# In-plane phonon conduction in a thick film: the Fuchs–Sondheimer limit

Walls that scatter phonons diffusely lower the conductivity $k$ along a film below the bulk value $k_{\mathrm b}$. For a film of thickness $d$, a single mean free path $L$ and wall specularity $p$, we derive

$$
\frac{k}{k_{\mathrm b}}\simeq 1-\frac{3(1-p)L}{8d}\qquad(d\gg L),
$$

together with a bound on the remainder. At each **Predict** prompt, write down your answer before reading on.

## Premises and notation

1. **Geometry.** The film fills $0\le z\le d$ and is unbounded in $x$ and $y$. Phonons carry the heat.
2. **Gray, isotropic phonons.** Phonons move as particles with one speed $v$ and one relaxation time $\tau$, so that $L=v\tau$. Their heat capacity per volume is $C$. These quantities are the same in the film as in the bulk.
3. **Transport.** The state is steady and obeys the Boltzmann equation, with relaxation toward equilibrium at the local temperature.
4. **Linear response.** The temperature $T(x)$ has a uniform gradient $T'=dT/dx$, and we work to first order in $T'$.
5. **Walls.** No energy crosses either wall. A fraction $p$ of the incident energy is reflected as by a mirror, and the fraction $1-p$ is returned diffusely, with equal intensity in all outgoing directions. The value of $p$, with $0\le p\le1$, is the same for both walls and all angles.

A direction of travel is a unit vector $\boldsymbol\Omega$ with components

$$
\Omega_z=\mu,\qquad \Omega_x=\sqrt{1-\mu^2}\,\cos\varphi ,
$$

where $\mu$ is the cosine of the angle to the $z$ axis and $\varphi$ is the azimuth. The average over directions is

$$
\langle f\rangle=\frac1{4\pi}\int_0^{2\pi}d\varphi\int_{-1}^{1}f\,d\mu .
$$

We describe the phonons by an energy distribution $e(x,z,\boldsymbol\Omega)$, normalized so that the energy density is $\langle e\rangle$ and the heat flux is $\mathbf q=v\langle\boldsymbol\Omega\,e\rangle$. In equilibrium $e$ equals the isotropic value $e_0(T)$, with $de_0/dT=C$.

## Step 1. Linearize the transport equation

Premises 2 and 3 give

$$
v\,\boldsymbol\Omega\cdot\nabla e=-\frac{e-e_0(T)}{\tau}.
$$

Write $e=e_0(T(x))+g$, where the deviation $g$ is of first order in $T'$.

> **Predict.** Which of $\partial e_0/\partial x$, $\partial g/\partial x$ and $\partial g/\partial z$ survive at first order?

The first equals $CT'$ and survives. With a uniform gradient, $g$ depends on $x$ through $T(x)$, so $\partial g/\partial x$ carries a second factor of $T'$ and drops out. The third survives, because the walls make $g$ vary across the film. Multiplying by $\tau$ and rearranging,

$$
L\mu\,\frac{\partial g}{\partial z}+g=g_{\mathrm b},\qquad g_{\mathrm b}\equiv-CLT'\,\Omega_x . \tag{1}
$$

## Step 2. Recover the bulk conductivity

In an unbounded medium nothing depends on $z$, so $g=g_{\mathrm b}$. The isotropic part $e_0$ carries no flux, and therefore

$$
q_x=v\langle\Omega_x g_{\mathrm b}\rangle=-CvLT'\langle\Omega_x^2\rangle .
$$

The three squared components of $\boldsymbol\Omega$ have equal averages and sum to 1, so $\langle\Omega_x^2\rangle=1/3$. Comparison with Fourier's law, $q_x=-k_{\mathrm b}T'$, gives

$$
k_{\mathrm b}=\tfrac13\,CvL . \tag{2}
$$

## Step 3. Impose the walls

From here on $\mu$ lies in $(0,1]$, and the subscripts $+$ and $-$ label the directions with $\Omega_z=+\mu$ and $\Omega_z=-\mu$. Mirror reflection exchanges these two and leaves $\varphi$ unchanged. The isotropic part $e_0$ satisfies premise 5 by itself, so at $z=0$ the deviation obeys

$$
g_+(0)=p\,g_-(0)+(1-p)\,g_{\mathrm D},\qquad
g_{\mathrm D}=\frac1\pi\int_0^{2\pi}d\varphi\int_0^1\mu\,g_-(0)\,d\mu . \tag{3}
$$

The factor $\mu$ weights each direction by its flux onto the wall. The integral of $\mu$ over a hemisphere is $\pi$, so the prefactor $1/\pi$ makes the returned energy equal to the incident energy. The condition at $z=d$ follows by exchanging $+$ and $-$.

> **Predict.** The driving term $g_{\mathrm b}$ is proportional to $\cos\varphi$. If $g$ shares that dependence, what is $g_{\mathrm D}$?

It is zero, because $\cos\varphi$ integrates to zero over a full turn. We therefore seek a solution

$$
g_\pm=g_{\mathrm b}\,[1-h_\pm(z,\mu)] ,
$$

in which $h_\pm$ is the fraction of the bulk deviation that is missing at height $z$.

The same azimuthal integral gives $\langle g\rangle=0$ and $q_z=0$. Hence $\langle e\rangle=e_0(T)$: the relaxation term conserves energy, and a temperature independent of $z$ is consistent with the solution.

## Step 4. Solve across the thickness

Substituting this form into (1) leaves

$$
\pm L\mu\,\frac{\partial h_\pm}{\partial z}+h_\pm=0 .
$$

Each deficit thus decays with distance from the wall that the phonons have just left:

$$
h_+=A\,e^{-z/(L\mu)},\qquad h_-=B\,e^{-(d-z)/(L\mu)} . \tag{4}
$$

Define the reduced thickness $\delta$ and the attenuation $E$ over one crossing, whose path length is $d/\mu$:

$$
\delta=\frac dL,\qquad E=e^{-\delta/\mu}.
$$

> **Predict.** What is $A$ for a fully diffuse wall, and what is it for a perfect mirror?

With $g_{\mathrm D}=0$, condition (3) and its counterpart at $z=d$ become

$$
1-A=p\,(1-BE),\qquad 1-B=p\,(1-AE).
$$

Subtracting one from the other gives $(A-B)(1+pE)=0$, so $A=B$. Either equation then yields

$$
A=B=\frac{1-p}{1-pE}. \tag{5}
$$

For $p=0$ we find $A=1$: phonons leave the wall with no deviation from equilibrium. For $p=1$ we find $A=0$: mirror reflection preserves $\Omega_x$, and the bulk solution holds throughout the film.

## Step 5. Form the heat flux and average it

Insert $g_\pm$ into $q_x=v\langle\Omega_x g\rangle$. The integral of $\cos^2\varphi$ is $\pi$, which turns the prefactor $1/(4\pi)$ into $1/4$. Equation (2) replaces $CvL$ by $3k_{\mathrm b}$. Adding the two hemispheres,

$$
q_x(z)=-k_{\mathrm b}T'\;\frac34\int_0^1(1-\mu^2)\,\bigl[2-h_+-h_-\bigr]\,d\mu . \tag{6}
$$

Since $\int_0^1(1-\mu^2)\,d\mu=2/3$, the term 2 in the bracket reproduces the bulk flux.

The film conductivity is defined by the flux averaged over the thickness:

$$
-kT'=\frac1d\int_0^d q_x(z)\,dz .
$$

> **Predict.** What additional power of $\mu$ appears when the deficits (4) are averaged over $z$?

One power appears, because each deficit decays over a depth $L\mu$:

$$
\frac1d\int_0^d h_\pm\,dz=\frac{AL\mu}{d}\,(1-E)=\frac{A\mu}{\delta}\,(1-E).
$$

The two walls contribute equally. Using this average and (5) in (6) gives the Fuchs–Sondheimer integral,

$$
\frac{k}{k_{\mathrm b}}=1-\frac{3(1-p)}{2\delta}\int_0^1\mu\,(1-\mu^2)\,\frac{1-E}{1-pE}\,d\mu . \tag{7}
$$

No condition on the size of $\delta$ has been used so far.

## Step 6. Take the thick-film limit

> **Predict.** What does the last fraction in (7) approach as $\delta\to\infty$, and what number does the integral then give?

For each $\mu$ the attenuation $E$ tends to zero, so the fraction tends to 1. To keep track of the difference, split it as

$$
\frac{1-E}{1-pE}=1-\frac{(1-p)E}{1-pE}.
$$

The first term leaves the elementary integral

$$
\int_0^1\mu\,(1-\mu^2)\,d\mu=\frac12-\frac14=\frac14 .
$$

Equation (7) therefore becomes

$$
\frac{k}{k_{\mathrm b}}=1-\Delta+R,\qquad \Delta=\frac{3(1-p)}{8\delta}, \tag{8}
$$

with the remainder

$$
R=\frac{3(1-p)}{2\delta}\int_0^1\mu\,(1-\mu^2)\,\frac{(1-p)E}{1-pE}\,d\mu . \tag{9}
$$

> **Predict.** Does $R$ begin with a term in $1/\delta^2$?

It does not. Because $\mu\le1$, we have $E\le e^{-\delta}$. Because $E<1$, we have $1-p\le1-pE$. The fraction inside (9) thus lies between 0 and $e^{-\delta}$, and the remaining integral is again $1/4$. Hence

$$
0\le R\le\Delta\,e^{-\delta}. \tag{10}
$$

The remainder falls faster than any power of $1/\delta$. Under premises 1 to 5 and for $d\gg L$, the result is

$$
\boxed{\;\frac{k}{k_{\mathrm b}}\simeq1-\frac{3(1-p)}{8}\,\frac{L}{d}\;} \tag{11}
$$

By (10), this expression is a lower bound on (7), and it differs from (7) by at most the fraction $e^{-d/L}$ of the correction $\Delta$.

The ratio $k/k_{\mathrm b}$ is plotted against $\delta=d/L$ for $p=0$ and $p=1/2$, from both the full integral (7) and the thick-film limit (11). The limit lies below the full result and falls away from it in films thinner than $L$, but the two merge once the film is a few mean free paths thick. Even at $\delta=1$, with $p=1/2$, the limit gives 0.812 against the full value 0.829.

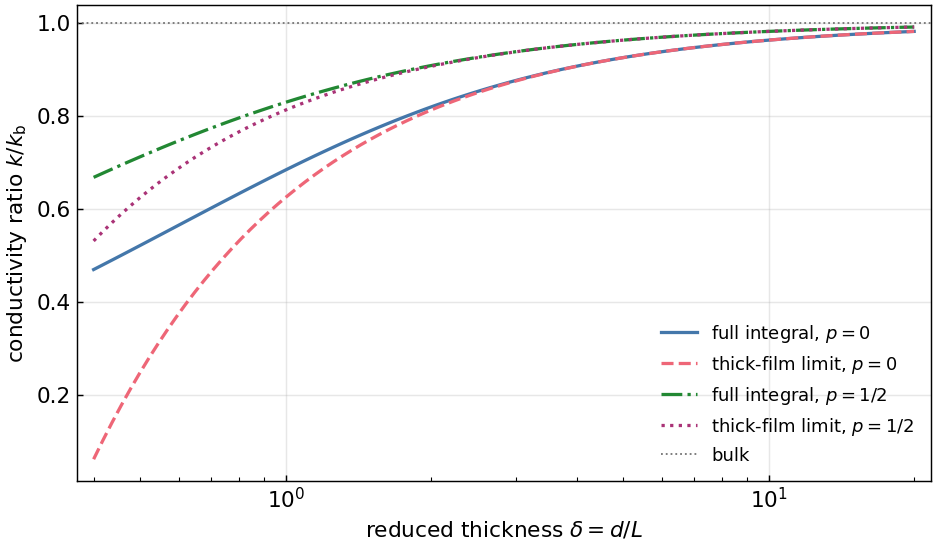

## Step 7. Read the result as a lost thickness

> **Predict.** The sheet conductance is $kd$. In the thick-film limit, does the amount of it lost to the walls depend on $d$?

Multiplying (11) by $k_{\mathrm b}d$ shows that it does not:

$$
kd\simeq k_{\mathrm b}\,(d-2w),\qquad w=\frac{3}{16}\,(1-p)\,L . \tag{12}
$$

The film conducts like a bulk slab from which a layer of thickness $w$ has been removed at each wall. The factor $1/d$ in (11) is this fixed loss divided by the thickness.

## Numerical illustration: a silicon-on-insulator layer

Take a silicon layer with $d$ = 2 µm at 300 K. For $k_{\mathrm b}$ we adopt the compiled value 130 W/(m K), listed by the Ioffe Institute without a stated temperature.

The gray carriers are given an assumed heat capacity $C$ = 1.0 J/(cm³ K) and an assumed speed $v$ = 2000 m/s. The top face and the face on the buried oxide are both assumed to pass no heat and to scatter diffusely, with $p$ = 0. The results below rest on these assumed parameters and belong to the model layer.

Equation (2) fixes the mean free path at $L=3k_{\mathrm b}/(Cv)$ = 195 nm. The reduced thickness is then $\delta$ = 10.3.

> **Predict.** The layer is more than ten mean free paths thick. Is its conductivity reduced by more or by less than 1 percent?

It is reduced by more. Equations (8), (11) and (12) give:

| Quantity | Value |
|---|---|
| Fractional reduction $\Delta$ | 3.66 % |
| Ratio $k/k_{\mathrm b}$ | 0.963 |
| In-plane conductivity $k$ | 125 W/(m K) |
| Lost thickness per wall $w$ | 36.6 nm |

The bound (10) limits the remainder in $k/k_{\mathrm b}$ to 1.3 × 10⁻⁶, and numerical integration of (9) gives $R$ = 5.0 × 10⁻⁸, inside that bound. The model layer thus carries heat along its plane like a slab of bulk conductivity with a thickness of 1.93 µm.